Dear colleague,

The vertical etch rate of your film follows from the ion current density $J$ and the etch yield $Y$ through

$$R=\frac{YJ}{e\,n_s},$$

where $e$ is the elementary charge and $n_s$ the number of metal atoms per volume of the film. Below I derive this from an atom balance, and then work out which current and which yield belong in it.

## Premises and conventions

The setting is a tungsten film on a biased wafer in an SF$_6$ plasma. The premises are these:

1. Positive ions, each of charge $+e$, reach the wafer as a vertical, parallel beam. Their flux $\Gamma$ is counted per horizontal area and per time. A molecular ion counts as one ion.
2. $J$ is the current density carried by these ions alone, positive toward the wafer.
3. $Y$ is the mean number of metal atoms that leave the film for good per arriving ion. An atom that leaves inside a fluoride molecule counts as one atom, and the fluorine in that molecule is not counted.
4. No metal atoms leave in the absence of ions, none are redeposited, and none move sideways along the surface.
5. The film has uniform density $n_s$. A fluorinated reaction layer may cover it, holding $\sigma$ metal atoms per horizontal area.

The height $h$ of the boundary between the metal and its reaction layer is measured upward from a fixed plane in the film. The vertical etch rate is $R=-dh/dt$, positive when metal is lost.

## From current to ion flux

In a time $dt$, a horizontal area $A$ receives $\Gamma A\,dt$ ions. They bring the charge $e\Gamma A\,dt$, which by definition equals $JA\,dt$. Hence

$$\Gamma=\frac{J}{e}.$$

An ammeter may read something else. Let each ion release on average $\gamma$ secondary electrons, and let $\Gamma_e$ be the flux of electrons arriving from the plasma. A departing electron carries negative charge away, so it counts as positive current toward the wafer. An arriving electron counts as negative current. With no negative ions arriving, the total conduction current density is

$$J_{\rm tot}=e(1+\gamma)\Gamma-e\Gamma_e .$$

If a collector is biased so that it repels all plasma electrons, then $\Gamma_e=0$ and

$$J=\frac{J_{\rm tot}}{1+\gamma}.$$

For a wafer electrode behind a blocking capacitor the conclusion is different. In a periodic state the capacitor charge returns to its value after each cycle, so the total current into the electrode averages to zero. The ion current does not: it is balanced by electrons. The mean net current of such an electrode therefore cannot serve as $J$.

## The atom balance

Take a fixed vertical column of horizontal cross-section $A$, closed below by the reference plane. It contains

$$N=A\,(n_s h+\sigma)$$

metal atoms. By premise 4, atoms leave through the top alone, and by premise 3 they do so at the rate $Y\Gamma A$. Therefore

$$\frac{dN}{dt}=A\left(n_s\frac{dh}{dt}+\frac{d\sigma}{dt}\right)=-Y\Gamma A .$$

Dividing by $A$ and solving for $R=-dh/dt$ gives

$$R=\frac{1}{n_s}\left(Y\Gamma+\frac{d\sigma}{dt}\right).$$

A growing layer takes up metal that has not yet left the wafer, so the boundary recedes faster than the removal alone would require. Once the layer is steady, $d\sigma/dt=0$. Inserting $\Gamma=J/e$ then yields

$$\boxed{R=\frac{YJ}{e\,n_s}}$$

The units agree: $J/e$ is a number per area and time, $Y$ is a pure number, and division by a number per volume leaves a length per time.

To set the scale, take a model silicon substrate with an assumed atomic density of 5 × 10²² cm$^{-3}$. At 1 mA/cm$^2$ and unit yield it loses 74.9 nm per minute. For another solid this coefficient scales as $1/n_s$.

## What the start of the etch does

Suppose that $Y$ and $\Gamma$ are constant while the layer builds up as $\sigma=\sigma_\infty(1-e^{-t/\tau})$, with a time constant $\tau$. Integrating the rate from 0 to $t$ gives the depth

$$d(t)=\frac{Y\Gamma t}{n_s}+\frac{\sigma_\infty}{n_s}\left(1-e^{-t/\tau}\right).$$

For $t\gg\tau$ this is a straight line with slope $Y\Gamma/n_s$ and intercept $\sigma_\infty/n_s$. The slope between two late times thus gives the steady rate, whereas a single depth divided by its time includes the layer's contribution. That contribution to the average rate vanishes as $t\to\infty$.

## Which average of the yield

Ions of different species and energies have different yields. If class $k$ has flux $\Gamma_k$ and yield $Y_k$, the atoms removed per area and time are $\sum_k Y_k\Gamma_k$. The boxed formula therefore holds with

$$Y=\frac{\sum_k Y_k\Gamma_k}{\sum_k\Gamma_k},$$

an average over arriving ions.

The same weighting applies in time. Let the bias modulate both quantities with phase $\varphi$:

$$J=J_0+J_1\cos\varphi,\qquad Y=Y_0+Y_1\cos\varphi,$$

with $|J_1|\le J_0$ and $|Y_1|\le Y_0$. If the reaction layer returns to the same state after each cycle, its term averages to zero. Since $\cos\varphi$ averages to zero and $\cos^2\varphi$ to $1/2$, the mean rate is

$$\bar R=\frac{1}{e\,n_s}\left(Y_0J_0+\frac{Y_1J_1}{2}\right).$$

Dividing the bracket by the mean current density $J_0$ gives the yield per ion, $Y_0+Y_1J_1/(2J_0)$. It differs from the time average $Y_0$ whenever both modulations are present.

## Why the rate is called vertical

Now tilt a plane, unshadowed facet by an angle $\theta$ from the horizontal, with $0\le\theta<90^\circ$. The column of cross-section $A$ still receives $\Gamma A$ ions per time, so the same balance gives

$$R(\theta)=\frac{Y(\theta)J}{e\,n_s}$$

for the vertical rate. The yield may depend on the angle of incidence, but no separate cosine appears.

The cosine enters when you measure perpendicular to the facet. Two parallel planes separated vertically by $R\,dt$ are separated perpendicularly by $R\,dt\cos\theta$, so

$$R_n(\theta)=\frac{Y(\theta)J\cos\theta}{e\,n_s}.$$

Counting on the facet itself agrees with this: its area is $A/\cos\theta$, so the flux per facet area is $\Gamma\cos\theta$. If $Y(\theta)$ stays bounded, $R_n$ tends to zero as the facet approaches a vertical sidewall. Under these premises the etch is directional.

## When the rate is not proportional to current

The boxed formula is a proportionality in $J$ if $Y$ stays fixed as $J$ changes. A simple site model shows what happens when fluorine supply matters.

Let a fraction $\vartheta$ of the surface sites be fluorinated. Assume that an ion removes $Y_1^{\rm F}$ metal atoms on a fully fluorinated surface and none from bare sites, so that $Y=Y_1^{\rm F}\vartheta$. Fluorine atoms arrive with flux $\Gamma_{\rm F}$ and stick to bare sites with probability $s$. Each removed metal atom takes $\nu$ fluorine atoms with it, and fluorine has no other loss. In the steady state, supply equals loss:

$$s\Gamma_{\rm F}(1-\vartheta)=\nu Y_1^{\rm F}\vartheta\,\Gamma .$$

Collecting the terms in $\vartheta$ gives

$$\vartheta=\frac{1}{1+\nu Y_1^{\rm F}\Gamma/(s\Gamma_{\rm F})}.$$

With $\Gamma=J/e$, the rate becomes

$$R=\frac{Y_1^{\rm F}J}{e\,n_s}\;\frac{1}{1+\nu Y_1^{\rm F}J/(e\,s\Gamma_{\rm F})}.$$

For small $J$ the second factor tends to one, and the rate is proportional to current. For large $J$ the rate tends to $s\Gamma_{\rm F}/(\nu n_s)$, which is set by the fluorine supply and does not contain $J$.

Compared with its two limits, the full site-model rate lies below both and passes smoothly from one to the other as the ion current density grows, with $Y_1^{\rm F}$, $\nu$, $s$, $\Gamma_{\rm F}$ and $n_s$ held fixed. Both axes are scaled so that the limits cross where $\nu Y_1^{\rm F}J=e\,s\Gamma_{\rm F}$. At that current the rate is half of what either limit alone would give.

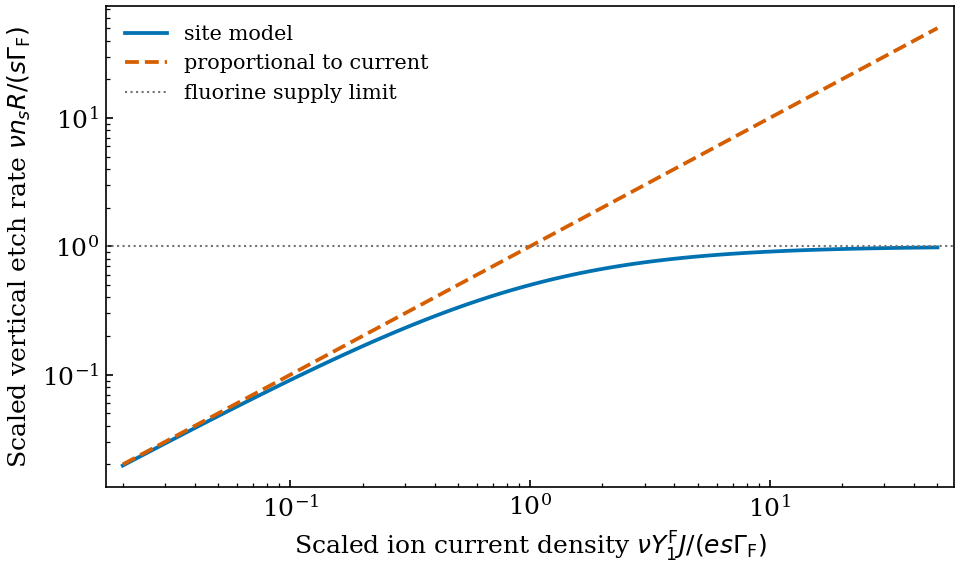

This matters for extracting a yield from data. The ratio $e\,n_sR/J$ gives $Y$ at the operating point. The local slope gives

$$e\,n_s\frac{dR}{dJ}=\frac{Y_1^{\rm F}}{\left[1+\nu Y_1^{\rm F}J/(e\,s\Gamma_{\rm F})\right]^2}=\vartheta\,Y .$$

Within this model, then, the slope underestimates the yield by the factor $\vartheta$.

## A worked case for your wafer

I treat the film as a model metal film in the tungsten setting. Its atomic density is assumed to be 6 × 10²² cm$^{-3}$ and its yield at the operating point 1.5 atoms per ion, also assumed. The resulting rates belong to this model.

Suppose a collector at the wafer position, biased to repel all plasma electrons and negative ions, reads 0.55 mA/cm$^2$. With an assumed secondary-electron coefficient $\gamma=$ 0.1, the ion current density is

$$J=\frac{J_{\rm tot}}{1+\gamma},$$

which comes to 0.500 mA/cm$^2$. I take the same ion current density to reach the flat film. The ion flux $J/e$ is then 3.12 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

Multiplying by the yield and dividing by the atomic density gives

$$R=\frac{YJ}{e\,n_s},$$

or 0.780 nm/s, which is 46.8 nm per minute. With a steady reaction layer from the start, the metal boundary crosses a film of 100 nm in 128 s. Had the collector reading been inserted without the secondary-electron correction, the rate would have come out as 51.5 nm per minute, too high by the factor $1+\gamma$.